Appendix. Zero-field spin decay in a frozen Overhauser field, and the end of its plateau

Model and question

An electron in a model natural Si/SiGe dot at zero applied field precesses according to dS/dt = Ω × S. Each component of the Overhauser frequency Ω is Gaussian with mean zero and an assumed standard deviation σ = 10⁶ s⁻¹. Nuclear evolution is modelled by redrawing the whole vector Ω from this distribution, independently of its past and of the spin, at random times with an assumed Poisson rate ν = 10³ s⁻¹. No other relaxation acts. Sought is the mean spin along its initial direction, S(t)/S(0), at t = 2 ms.

Wrong attempt (its conclusion is false)

(A1) For a frozen field, S(t)/S(0) = g(t), with
g(t) = 1/3 + (2/3)(1 − σ²t²) exp(−σ²t²/2).
(A2) Here σt = 2000, so the exponential term vanishes to the printed accuracy and S(t)/S(0) = g(t) = 0.333.

Symptom

The answer does not contain ν. Suppose that Ω is redrawn once, at t/2. The first half leaves a mean spin S(0)/3, and the second half multiplies it by 1/3 again. The result is 1/9, which contradicts (A2).

Faulty line

Line (A2) is at fault. It uses g at a time up to which Ω need not have stayed fixed. The probability of no redraw is exp(−νt) = 0.135.

Mended derivation

1. One frozen field. Let θ be the angle between Ω and S(0). The projection of the spin on its initial direction is
cos²θ + sin²θ cos Ωt.
Isotropy gives ⟨cos²θ⟩ = 1/3, independently of Ω = |Ω|, and cancels the mean transverse spin. Hence
g(t) = 1/3 + (2/3)⟨cos Ωt⟩.

2. Average over the magnitude. Its density is √(2/π) Ω² σ⁻³ exp(−Ω²/2σ²) for Ω ≥ 0. Start from
∫₀^∞ √(2/π) σ⁻¹ exp(−Ω²/2σ²) cos Ωt dΩ = exp(−σ²t²/2).
Applying −σ⁻² d²/dt² to both sides gives
⟨cos Ωt⟩ = (1 − σ²t²) exp(−σ²t²/2),
which proves (A1) for a frozen field. Its derivative is
dg/dt = (2/3) σ²t (σ²t² − 3) exp(−σ²t²/2).
The minimum therefore lies at t = √3/σ = 1.73 × 10⁻⁶ s, where g = 1/3 − (4/3) exp(−3/2) = 0.0358. For σt → ∞, g tends to 1/3.

3. Redrawn fields. With n redraws, the time t splits into n + 1 intervals τ₀, …, τₙ. The fields are independent and each interval multiplies the mean spin vector by g(τⱼ), so the mean is the product of these factors. Let σ/ν → ∞ at fixed νt > 0. Then every στⱼ → ∞ with probability one, and the product tends to (1/3)ⁿ⁺¹. Averaging over the Poisson number n gives
S(t)/S(0) → Σₙ exp(−νt) [(νt)ⁿ/n!] (1/3)ⁿ⁺¹ = (1/3) exp(−2νt/3).
The plateau of 1/3 thus belongs to the window 1/σ ≪ t ≪ 1/ν.

The frozen-field result g(t) is compared with the limiting formula for redrawn fields, (1/3) exp(−2νt/3), at σ = 10⁶ s⁻¹ and ν = 10³ s⁻¹, over times well beyond the initial dip of g. The two nearly coincide at the left edge, but the frozen-field curve stays at 1/3 while the other falls towards zero. At the time in question, t = 2 ms, they are already far apart.

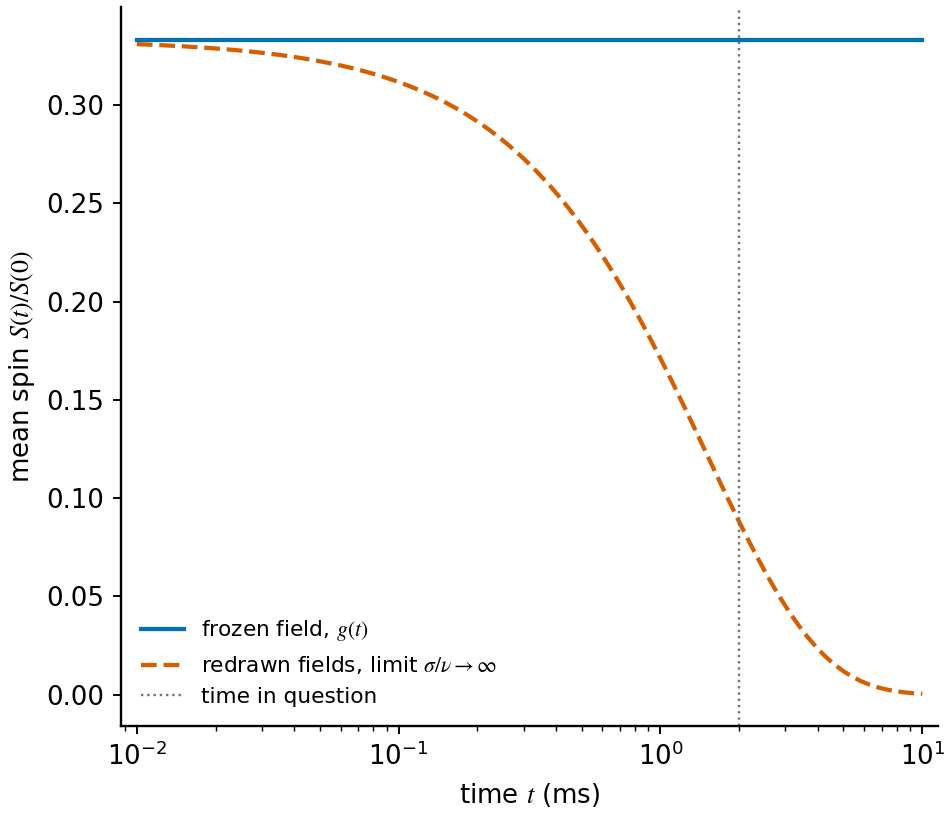

Size of the error

The model has σ/ν = 1000. At t = 2 ms, the limiting formula gives S(t)/S(0) = 0.0879, against 0.333 from the wrong attempt. The wrong value is too large by 0.245, or by a factor exp(2νt/3) = 3.79.